## What I want to show

A qubit's energy detuning is disturbed by many two-level fluctuators in a gate oxide. Their splittings have a flat density, and their switching rates are distributed independently of splitting and temperature. I derive that the ensemble-mean noise spectrum is then proportional to $T$ at every frequency, as long as $k_BT$ is small compared with the largest splitting. I also work out the correction for a finite largest splitting, the role of the two distribution premises, and the scatter between devices.

## Premises and conventions

1. Fluctuator $i$ has two nondegenerate states separated by $E_i>0$. The variable $n_i$ is 1 in the upper state and 0 in the lower.
2. The shifts add: $\xi(t)=\sum_i v_i n_i(t)$, where $v_i$ is the change in detuning energy when fluctuator $i$ goes from its lower to its upper state. It may have either sign.
3. Each fluctuator is a two-state Markov process in equilibrium with a bath at temperature $T$. Different fluctuators switch independently.
4. The expected number of fluctuators with splitting in $dE$, total switching rate in $d\Gamma$ and shift in $dv$ is
$$P_0\,g(\Gamma)\,h(v)\,dE\,d\Gamma\,dv,\qquad 0<E<E_m .$$
Here $g$ and $h$ are normalised to 1, and $P_0$, $g$ and $h$ do not depend on $T$. The expected total number is $N=P_0E_m$.
5. Spectra are one-sided in the frequency $f$, with $\omega=2\pi f$:
$$S(f)=4\int_0^\infty C(t)\cos(2\pi ft)\,dt,\qquad \int_0^\infty S(f)\,df=C(0),$$
where $C(t)$ is the autocovariance of $\xi$.

I write $\langle v^2\rangle$ for the mean of $v^2$ over $h$.

## Step 1: one fluctuator in equilibrium

Let $\Gamma_\uparrow$ and $\Gamma_\downarrow$ be the rates up and down, and $\Gamma=\Gamma_\uparrow+\Gamma_\downarrow$. The probability $P(t)$ of the upper state obeys
$$\dot P=\Gamma_\uparrow(1-P)-\Gamma_\downarrow P=\Gamma_\uparrow-\Gamma P .$$
Its stationary value is $p=\Gamma_\uparrow/\Gamma$. Detailed balance requires $\Gamma_\uparrow/\Gamma_\downarrow=e^{-E/k_BT}$, so
$$p=\frac{1}{e^{E/k_BT}+1}.$$

Fixing $\Gamma$ independently of $E$ and $T$ is compatible with this: the two separate rates are $\Gamma_\uparrow=\Gamma p$ and $\Gamma_\downarrow=\Gamma(1-p)$. They do depend on temperature, while their sum does not.

Since $n$ takes the values 0 and 1, $n^2=n$, and its variance is $p-p^2$. Writing this out,
$$w(E)\equiv p(1-p)=\frac{e^{E/k_BT}}{(e^{E/k_BT}+1)^2}=\frac14\,\mathrm{sech}^2\!\left(\frac{E}{2k_BT}\right).$$
The variance is $1/4$ at $E=0$ and falls off exponentially for $E\gg k_BT$. A fluctuator with a large splitting stays mostly in its lower state and contributes little noise.

## Step 2: its spectrum

The solution of the rate equation, started from a known $n(0)$, gives the conditional mean
$$\mathrm E[n(t)\,|\,n(0)]=p+\big(n(0)-p\big)e^{-\Gamma t},\qquad t\ge0 .$$
I multiply by $n(0)-p$ and average over the stationary state. The constant term drops out, because $n(0)-p$ has mean zero, and I am left with
$$\mathrm{Cov}[n(0),n(t)]=w(E)\,e^{-\Gamma t}.$$
The cosine transform is $\int_0^\infty e^{-\Gamma t}\cos\omega t\,dt=\Gamma/(\Gamma^2+\omega^2)$. The spectrum of this fluctuator's contribution to $\xi$ is therefore
$$S_1(f)=v^2\,w(E)\,\frac{4\Gamma}{\Gamma^2+\omega^2}.$$
Its integral over positive $f$ is $v^2w(E)$, as the convention demands.

Temperature enters through $w(E)$, and the frequency dependence is set by $\Gamma$. This separation is what makes the next step short.

## Step 3: adding up the flat density

Independent fluctuators have no cross-covariances, so their spectra add. Averaging the sum over the density of premise 4 gives a product of three factors:
$$\bar S(f)=\langle v^2\rangle\;\left[P_0\int_0^{E_m}w(E)\,dE\right]\;K(f),\qquad K(f)=\int g(\Gamma)\frac{4\Gamma}{\Gamma^2+\omega^2}\,d\Gamma .$$

For the energy integral I use the derivative of the occupation,
$$\frac{dp}{dE}=-\frac{1}{k_BT}\,p(1-p)\quad\Longrightarrow\quad w(E)=-k_BT\,\frac{dp}{dE}.$$
The integrand is a total derivative, and
$$\int_0^{E_m}w\,dE=k_BT\,[\,p(0)-p(E_m)\,]=k_BT\left[\frac12-\frac1{e^{E_m/k_BT}+1}\right]=\frac{k_BT}{2}\tanh\frac{E_m}{2k_BT}.$$

The total mean variance and the mean spectrum are thus
$$\boxed{\;\bar V=\langle v^2\rangle\,\frac{P_0k_BT}{2}\tanh\frac{E_m}{2k_BT},\qquad \bar S(f)=\bar V\,K(f)\;}$$

For $k_BT\ll E_m$ the hyperbolic tangent tends to 1:
$$\bar V\to\langle v^2\rangle\frac{P_0k_BT}{2},\qquad \bar S(f)\to\langle v^2\rangle\frac{P_0k_BT}{2}\,K(f)\;\propto\;T .$$
The proportionality holds at each $f$ with the same $K(f)$, whatever normalised $g$ I choose, because $K$ contains no temperature.

**The factor 1/2.** It comes from $p(0)=1/2$: as $E$ runs over positive values, the occupation falls from one half to zero. If I describe each fluctuator instead by a signed bias between two labelled configurations, with density $P_s$ on $(-E_m,E_m)$, the same calculation gives $P_sk_BT$ in the low-temperature limit. Each positive splitting then collects two signs of bias, so $P_0=2P_s$, and the two results agree.

## Step 4: where the linear law bends

The relative shortfall of $\bar S$ from the linear law is
$$1-\tanh\frac{E_m}{2k_BT}=\frac{2}{e^{E_m/k_BT}+1},$$
which is exponentially small for $k_BT\ll E_m$. In the opposite limit $k_BT\gg E_m$, $\tanh y\to y$ gives
$$\bar V\to\langle v^2\rangle\frac{P_0E_m}{4}=\frac{N\langle v^2\rangle}{4}.$$
All fluctuators then have the variance $1/4$, and heating adds no further noise.

Between these limits I use the local exponent. With $x_m=E_m/k_BT$, differentiating $\ln[T\tanh(x_m/2)]$ gives
$$\alpha\equiv\frac{d\ln\bar S}{d\ln T}=1-\frac{x_m}{2}\,\frac{\mathrm{sech}^2(x_m/2)}{\tanh(x_m/2)}=1-\frac{x_m}{\sinh x_m}.$$
It runs from 1 at low temperature to 0 at high temperature.

## Step 5: what each distribution premise does

**Flat splittings.** Suppose I replace $P_0$ by $P_0(E/E_0)^s$ with $s>-1$, and let $E_m\to\infty$. Substituting $E=xk_BT$ gives
$$\bar V=\langle v^2\rangle P_0E_0\left(\frac{k_BT}{E_0}\right)^{1+s}I_s,\qquad I_s=\int_0^\infty\frac{x^s}{4\cosh^2(x/2)}\,dx .$$
The integral converges at $x=0$ because $s>-1$, and at large $x$ because of the exponential decay. The exponent of $T$ is $1+s$. The flat case $s=0$ has $I_0=1/2$ and returns the linear law. A density rising linearly from zero, $s=1$, has $I_1=\ln2$ and gives $T^2$.

**Rates independent of temperature.** Suppose instead that all fluctuators share one rate $\Gamma=bT$, with $b$ constant. The total variance is unchanged, but for $\omega\gg\Gamma$
$$\bar S(f)\to\bar V\,\frac{4bT}{\omega^2}\propto T^2\qquad(k_BT\ll E_m).$$
A linear total variance therefore does not by itself make the spectrum linear at a given frequency.

**The log-uniform case.** Let $g(\Gamma)=1/(\Gamma L)$ for $\Gamma_1<\Gamma<\Gamma_2$, with $L=\ln(\Gamma_2/\Gamma_1)$. Then
$$K(f)=\frac{4}{\omega L}\left[\arctan\frac{\Gamma_2}{\omega}-\arctan\frac{\Gamma_1}{\omega}\right]\;\to\;\frac{2\pi}{\omega L}=\frac{1}{Lf}\qquad(\Gamma_1\ll\omega\ll\Gamma_2).$$
The flat density and the log-uniform rates together give
$$\bar S(f)=\frac{\langle v^2\rangle P_0k_BT}{2Lf}\tanh\frac{E_m}{2k_BT}.$$

This case tolerates some temperature dependence of the rates. Let each rate be multiplied by a factor $c(E,T)$ that stays between positive bounds $c_-$ and $c_+$. The arguments of the arctangents become $c\Gamma_2/\omega$ and $c\Gamma_1/\omega$. If $c_+\Gamma_1\ll\omega\ll c_-\Gamma_2$, the bracket still tends to $\pi/2$, and $c$ drops out. Inside the window, the linear law survives this change of premise 4.

## Step 6: scatter between devices

So far I have averaged over the fluctuators' parameters. One device has one particular set of them. To get the scatter I add a premise: the fluctuators form a Poisson process with the density of premise 4. Campbell's theorem then says that a sum $\sum_i q_i$ over fluctuators has mean $\int q\,d\mu$ and variance $\int q^2\,d\mu$, where $d\mu$ is that density and both integrals are finite.

For the thermal variance of one device, $q=v^2w(E)$. I need $\int w^2\,dE$. With $\tau=\tanh(E/2k_BT)$ I have $w=(1-\tau^2)/4$ and $w\,dE=k_BT\,d\tau/2$, so
$$\int_0^{E_m}w^2\,dE=\frac{k_BT}{8}\int_0^{\tau_m}(1-\tau^2)\,d\tau=\frac{k_BT}{8}\left(\tau_m-\frac{\tau_m^3}{3}\right),\qquad\tau_m=\tanh\frac{E_m}{2k_BT}.$$
If all $|v_i|$ are equal, $\langle v^4\rangle=\langle v^2\rangle^2$, and the squared relative standard deviation of the thermal variance is
$$r_V^2=\frac{P_0\int w^2dE}{\left(P_0\int w\,dE\right)^2}=\frac{3-\tau_m^2}{6\,\tau_m\,P_0k_BT}\;\to\;\frac{1}{3P_0k_BT}\qquad(k_BT\ll E_m).$$

For the spectrum at one frequency, $q$ carries the additional factor $4\Gamma/(\Gamma^2+\omega^2)$. With log-uniform rates and $\Gamma_1\ll\omega\ll\Gamma_2$, the mean square of this factor is
$$\frac1L\int_{\Gamma_1}^{\Gamma_2}\frac{16\,\Gamma\,d\Gamma}{(\Gamma^2+\omega^2)^2}\to\frac{8}{L\omega^2}.$$
Dividing by $K^2=4\pi^2/(\omega^2L^2)$ gives $2L/\pi^2$, and hence
$$r_S^2=\frac{2L}{\pi^2}\,r_V^2 .$$
For $k_BT\ll E_m$ both relative scatters fall as $T^{-1/2}$. In this limit $r_V$ is set by $P_0k_BT$, the expected number of fluctuators with splittings below $k_BT$, and $r_S$ by $P_0k_BT/L$.

## Numerical illustration: an amorphous Al₂O₃ gate oxide

I take a model amorphous Al₂O₃ gate oxide above a silicon double dot, with splittings spread evenly up to $E_m=$ 1 meV. The remaining parameters are assumed:

- an expected total of $N=$ 2000 fluctuators, which gives $P_0=N/E_m=$ 2 per µeV;
- the same shift magnitude $|v|=$ 0.500 µeV for all of them;
- log-uniform rates from $\Gamma_1=$ 10⁻⁴ s⁻¹ to $\Gamma_2=$ 10⁶ s⁻¹, which gives $L=$ 23.0.

I evaluate the spectrum at $f=$ 1 Hz, where $\omega=$ 6.28 s⁻¹ lies deep inside the rate window, so I use $K=1/(Lf)$.

At $T=$ 1 K the thermal energy is $k_BT=$ 86.2 µeV. The low-temperature variance is
$$\bar V\simeq\frac{v^2P_0k_BT}{2},$$
which equals 21.5 µeV². The relative shortfall from the finite $E_m$ is 1.8 × 10⁻⁵. Dividing the variance by $Lf$ per unit frequency gives $\bar S=$ 0.936 µeV²/Hz.

The same formulas, with the hyperbolic tangent kept, give at three temperatures:

| $T$ (K) | $P_0k_BT$ | $\sqrt{\bar V}$ (µeV) | $\bar S$ (µeV²/Hz) | exponent $\alpha$ | scatter $r_S$ |
|---|---|---|---|---|---|
| 0.1 | 17.2 | 1.47 | 0.0936 | 1 | 0.300 |
| 1 | 172 | 4.64 | 0.936 | 1.00 | 0.0950 |
| 4 | 689 | 8.79 | 3.35 | 0.680 | 0.0526 |

From the first row to the second, the temperature and the mean spectrum both grow by a factor of 10.0. From the second to the third, the temperature grows by a factor of 4 but the spectrum by 3.58: the thermal energy has become an appreciable fraction, 0.345, of the largest splitting. The total variance has then reached 0.618 of its high-temperature limit $Nv^2/4$.

Step 4, the bending of the linear law, is illustrated by the plot of $\bar S$ against $T$ at $f=$ 1 Hz, with $E_m=$ 1 meV, $N=$ 2000, $|v|=$ 0.500 µeV and $L=$ 23.0 held fixed. The full result follows the linear law at low temperature and levels off at the high-temperature limit. The two limiting lines cross at $k_BT=E_m/2$, here 5.80 K, where the full result lies below both.

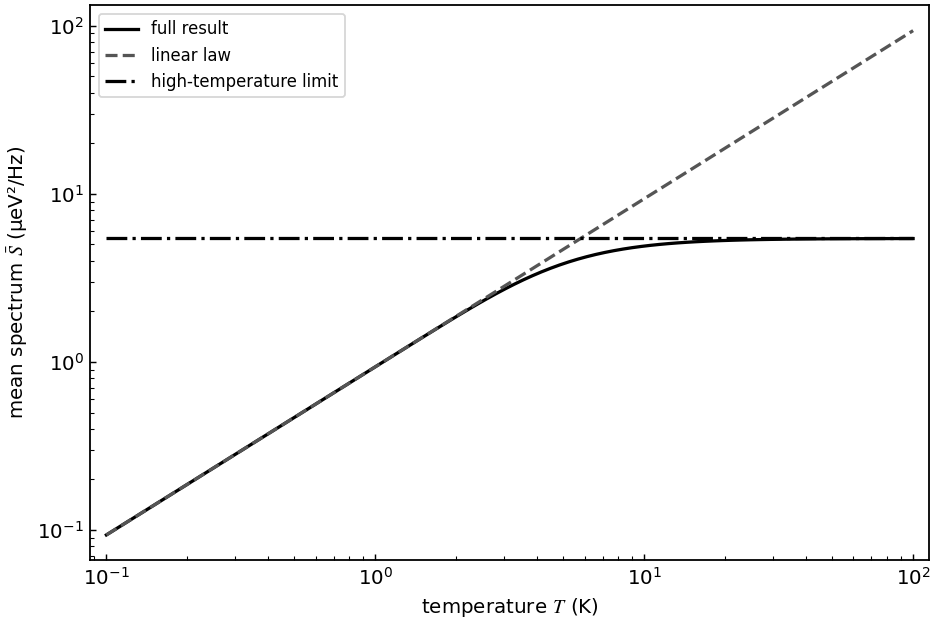

These values belong to the model with its assumed parameters. Within it, the mean charge noise at 1 Hz follows $\bar S=(v^2P_0k_B/2Lf)\,T$ between 0.1 K and 1 K, and bends below that line at 4 K.